\section*{Premises and conventions}

I want the number of bipolar cycles after which half of the initially nonpolar regions of a ferroelectric film have become polar, and I want to know what the field dependence of that number measures. The setting is the monoclinic to polar conversion in Gd-doped HfO$_2$, treated as a model with the following premises.

\begin{enumerate}
\item The film contains many independent nonpolar regions. They are identical until I relax this premise below. The Gd content is fixed and enters through the parameters of the regions.
\item A nonpolar region is symmetric under inversion. It can convert into either of two polar variants, whose polarisations point along $+z$ and $-z$. The two conversion paths are inversion images of each other.
\item Conversion is thermally activated, with attempt rate $\nu$ for each path. It is irreversible: a polar region may switch between its two variants, but it does not become nonpolar again.
\item One cycle is a rectangular pulse of field $+E$ and width $t_p$, followed at once by a pulse of field $-E$ and the same width. Here $E>0$ is the amplitude along $z$, and each region feels this field.
\item The dipole moments of the initial state and of the saddle point are rigid, meaning that they do not depend on the field. The temperature $T$ is constant, and $\nu$ does not depend on the field.
\end{enumerate}

A dipole points from negative to positive charge, so a dipole component $p$ along $z$ has energy $-pE_z$ in a field $E_z$. The symbol $f$ denotes the converted fraction of the regions that were nonpolar before the first pulse. It is not the polar fraction of the whole film.

\section*{The barrier in a field}

Let $W$ be the zero-field energy of the saddle point above the nonpolar state. By inversion symmetry the nonpolar state has no dipole moment. I call $\mu>0$ the $z$ component of the saddle-point dipole on the path to the $+z$ variant. Inversion maps this path onto the other one, keeps the energy $W$ and reverses the dipole, so the second saddle point has dipole component $-\mu$. The two barriers are therefore
\begin{equation}
B_{\pm}(E_z)=W\mp\mu E_z .
\label{eq:barrier}
\end{equation}
Thus $\mu$ is the dipole gained between the initial state and the saddle point. It is an activation dipole, and the moment of the finished polar region does not enter. I require $\mu E<W$, so that both barriers stay positive.

The activated rates of the two paths are
\begin{equation}
k_{\pm}(E_z)=\nu\exp\left(-\frac{W\mp\mu E_z}{k_BT}\right).
\label{eq:paths}
\end{equation}
With the abbreviation
\begin{equation}
x=\frac{\mu E}{k_BT},
\label{eq:x}
\end{equation}
the total rate of leaving the nonpolar state during the positive pulse is
\begin{equation}
k(E)=k_++k_-=\nu e^{-W/k_BT}\left(e^{x}+e^{-x}\right)
=2\nu e^{-W/k_BT}\cosh x .
\label{eq:ktotal}
\end{equation}
Reversing the field exchanges $k_+$ and $k_-$ and leaves their sum unchanged. Both pulses of a cycle therefore convert nonpolar regions at the same total rate, although they favour opposite variants.

\section*{From the rate to the cycle number}

Let $n$ be the fraction of regions still nonpolar, and let $p_+$ and $p_-$ be the fractions converted into the two variants, so that $n+p_++p_-=1$. If the polar variants switch into each other at rates $s_{+-}$ (from $-$ to $+$) and $s_{-+}$ (from $+$ to $-$), the balance equations are
\begin{align}
\dot n&=-(k_++k_-)\,n,\\
\dot p_+&=k_+n+s_{+-}p_--s_{-+}p_+,\\
\dot p_-&=k_-n-s_{+-}p_-+s_{-+}p_+ .
\end{align}
The switching terms cancel in $\dot p_++\dot p_-$ and are absent from $\dot n$. Ferroelectric switching therefore has no influence on the converted fraction $f=1-n$, however fast it is.

The first equation is linear, and its coefficient is the constant $-k(E)$ throughout both pulses. With $n=1$ at the start, the time under field after $N$ cycles is $2Nt_p$, and
\begin{equation}
n(N)=\exp\left[-2Nt_pk(E)\right],\qquad
f(N)=1-\exp\left[-2Nt_pk(E)\right].
\label{eq:survival}
\end{equation}
Half conversion means $n=1/2$. Taking the logarithm gives $2N_{1/2}t_pk(E)=\ln2$, and inserting (\ref{eq:ktotal}) gives
\begin{equation}
\boxed{N_{1/2}=\frac{\ln2}{4\nu t_p}\,
\frac{e^{W/k_BT}}{\cosh(\mu E/k_BT)} } .
\label{eq:main}
\end{equation}
A non-integer value means that the half is reached within a cycle. The first complete cycle with $f\ge1/2$ is the smallest integer not below $N_{1/2}$.

With this number, (\ref{eq:survival}) takes the form $f=1-2^{-N/N_{1/2}}$. Any other conversion level $f$ is then reached at
\begin{equation}
N_f=N_{1/2}\,\frac{\ln[1/(1-f)]}{\ln2}.
\label{eq:level}
\end{equation}
The factor multiplying $N_{1/2}$ does not contain the field, so every level has the same logarithmic field slope.

\section*{Strong bias}

When $x$ is large, the path favoured by the field dominates. Keeping that path alone replaces $2\cosh x$ by $e^x$ and gives
\begin{equation}
N_{1/2}^{\rm s}=\frac{\ln2}{2\nu t_p}
\exp\left(\frac{W-\mu E}{k_BT}\right),\qquad E>0 .
\label{eq:strong}
\end{equation}
The error follows from the ratio of the two expressions:
\begin{equation}
\frac{N_{1/2}}{N_{1/2}^{\rm s}}=\frac{e^x}{2\cosh x}
=\frac{1}{1+e^{-2x}},
\qquad
\frac{N_{1/2}^{\rm s}}{N_{1/2}}-1=e^{-2x}.
\label{eq:error}
\end{equation}
The simple exponential overestimates the cycle number by the relative amount $e^{-2x}$. For a tolerated relative error $\delta<1$ I need $x\ge\frac12\ln(1/\delta)$. The symbol $E$ in (\ref{eq:strong}) is the amplitude. Inserting the signed field would make the second pulse raise the barrier that the first one lowers.

Replacing $2\cosh x$ by $e^x$ is tested in the figure, which shows $N_{1/2}$ and $N_{1/2}^{\rm s}$ against the reduced field, both divided by the zero-field value of $N_{1/2}$ at the same $T$, $W$, $\nu$ and $t_p$. The full result starts flat, because near zero field both paths contribute almost equally, and then bends into the straight line of the simple exponential. That line starts too high by a factor of 2 and merges with the full curve as $x$ grows.

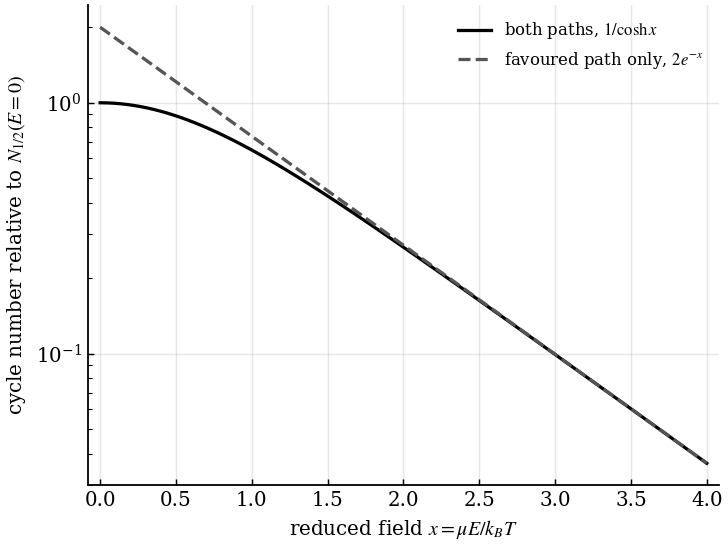

The factor 2 in the denominator of (\ref{eq:strong}) depends on the presence of both variants. To see this, I suppose that each region had just one path, with saddle-point dipole $+\mu$. The exponent accumulated in a cycle would then be
\begin{equation}
\nu t_pe^{-W/k_BT}\left(e^x+e^{-x}\right)
=2\nu t_pe^{-W/k_BT}\cosh x ,
\label{eq:single}
\end{equation}
which is half of $2t_pk(E)$. The cycle number would be twice (\ref{eq:main}), with the same dependence on the field. The field slope therefore cannot distinguish the two cases.

\section*{The activation dipole from the field slope}

I take the logarithm of (\ref{eq:main}) and differentiate at fixed $T$ and $t_p$:
\begin{equation}
\frac{\partial\ln N_{1/2}}{\partial E}
=-\frac{\mu}{k_BT}\tanh\left(\frac{\mu E}{k_BT}\right).
\label{eq:slope}
\end{equation}
The slope is negative because a larger amplitude shortens the conversion. For strong bias $\tanh x\to1$, and
\begin{equation}
\mu=-k_BT\,\frac{\partial\ln N_{1/2}}{\partial E}
\qquad(x\gg1).
\label{eq:mu}
\end{equation}
The dipole is thus the negative slope multiplied by $k_BT$.

At any bias I can still invert the slope. Multiplying (\ref{eq:slope}) by $-E$ gives the dimensionless number
\begin{equation}
y=-\frac{\partial\ln N_{1/2}}{\partial\ln E}=x\tanh x .
\label{eq:invert}
\end{equation}
The derivative of the right-hand side is $\tanh x+x/\cosh^2x$, which is positive for $x>0$. The right-hand side starts at zero and grows without bound, so each $y>0$ belongs to one $x>0$, and $\mu=xk_BT/E$.

From cycle numbers $N_1$ and $N_2$ at two amplitudes $E_1>E_2$, I form the finite-difference estimate
\begin{equation}
\mu_{12}=k_BT\,\frac{\ln(N_2/N_1)}{E_1-E_2}
=\frac{1}{E_1-E_2}\int_{E_2}^{E_1}
\mu\tanh\left(\frac{\mu E}{k_BT}\right)dE .
\label{eq:difference}
\end{equation}
The second form follows by integrating (\ref{eq:slope}). It is the mean of $\mu\tanh x$ over the interval, so $\mu_{12}$ lies below $\mu$ and above $\mu\tanh(\mu E_2/k_BT)$.

\section*{Regions with different barriers}

Now I let $W$ vary between regions with a normalised density $g(W)$, while $\mu$ and $\nu$ stay common to all of them. Averaging the survival law gives
\begin{equation}
n(N,E)=\int g(W)\exp\left[-4\nu t_p\,(N\cosh x)\,
e^{-W/k_BT}\right]dW .
\label{eq:distribution}
\end{equation}
The cycle number and the field enter through the single product $M=N\cosh x$. The integral decreases strictly from 1 to 0 as $M$ grows from 0 to infinity, so $n=1/2$ fixes one value $M_{1/2}$, and
\begin{equation}
N_{1/2}=\frac{M_{1/2}}{\cosh(\mu E/k_BT)} .
\label{eq:collapse}
\end{equation}
Since $M_{1/2}$ does not depend on the field, (\ref{eq:slope}) survives unchanged. A spread of barriers changes the shape of $f(N)$ but not the dipole obtained from the slope.

\section*{Temperature and idle time}

For identical regions, and with $W$, $\mu$ and $\nu$ independent of temperature, the slope against inverse temperature is
\begin{equation}
W_{\rm app}=\frac{\partial\ln N_{1/2}}{\partial(1/k_BT)}
=W-\mu E\tanh\left(\frac{\mu E}{k_BT}\right).
\label{eq:arrhenius}
\end{equation}
This apparent activation energy tends to $W-\mu E$ for strong bias. Together with $\mu$ from the field slope it yields $W$.

The same rate law acts when no field is applied. Setting $x=0$ in (\ref{eq:ktotal}) gives the idle rate $k_0=2\nu e^{-W/k_BT}$ and the half-time of an uncycled film,
\begin{equation}
t_0=\frac{\ln2}{k_0}=\frac{\ln2}{2\nu}\,e^{W/k_BT}.
\label{eq:idle}
\end{equation}
If each cycle also contains a total rest time $t_r$ at zero field, its exponent becomes $k_0(2t_p\cosh x+t_r)$, and
\begin{equation}
N_{1/2}=\frac{\ln2}{k_0\,(2t_p\cosh x+t_r)} .
\label{eq:rest}
\end{equation}
Rest contributes as much conversion as the pulses when $t_r=2t_p\cosh x$. For $t_r=0$ the time under field up to half conversion is $2t_pN_{1/2}=t_0/\cosh x$, so the field accelerates conversion by the factor $\cosh x$. The same $W$ and $\nu$ thus fix both the cycle number at given $\mu$, $E$, $t_p$ and $T$ and the half-time in storage at that $T$.

\section*{Illustration: a model Gd-doped HfO$_2$ film}

I take a film of thickness 10 nm at 300 K, cycled without rest by pulses of 1000 ns and amplitude 3 V. The field is taken as uniform, so its amplitude is voltage divided by thickness, here 0.300 V/nm. For the monoclinic regions I assume a barrier $W$ of 1.4 eV, an attempt rate $\nu$ of 10¹³ s$^{-1}$, and an activation dipole $\mu=e\ell$ with an assumed length $\ell$ of 2.4 nm. These three values are parameters of the model, so the results below belong to the model and not to a measured film.

The field lowers the favoured barrier by $\mu E$, which is 0.720 eV, and leaves 0.680 eV. The reduced field $x$ is 27.9. By (\ref{eq:error}) the relative error of the strong-bias formula is 6.44 × 10⁻²⁵. Equation (\ref{eq:main}) gives
\begin{center}
$N_{1/2}$ = 9190 cycles.
\end{center}
Conversion of 9/10 of the regions takes 3.05 × 10⁴ cycles by (\ref{eq:level}).

At the lower amplitude of 2.8 V the half-conversion number rises to 5.88 × 10⁴ cycles, a factor of 6.40. Putting the two cycle numbers into (\ref{eq:difference}) returns $\mu_{12}/e$ as 2.40 nm, which agrees with the assumed length.

The half-time in storage follows from (\ref{eq:idle}). The uncycled film has a half-time of 1.14 × 10¹⁰ s, whereas the time under field up to half conversion at 3 V is 0.0184 s. A rest of 1.25 × 10⁶ s in every cycle would be needed for idle conversion to equal the conversion caused by the pulses. In this model the film loses half of its nonpolar regions after 9190 cycles at 3 V, or after 1.14 × 10¹⁰ s of storage at 300 K without a field.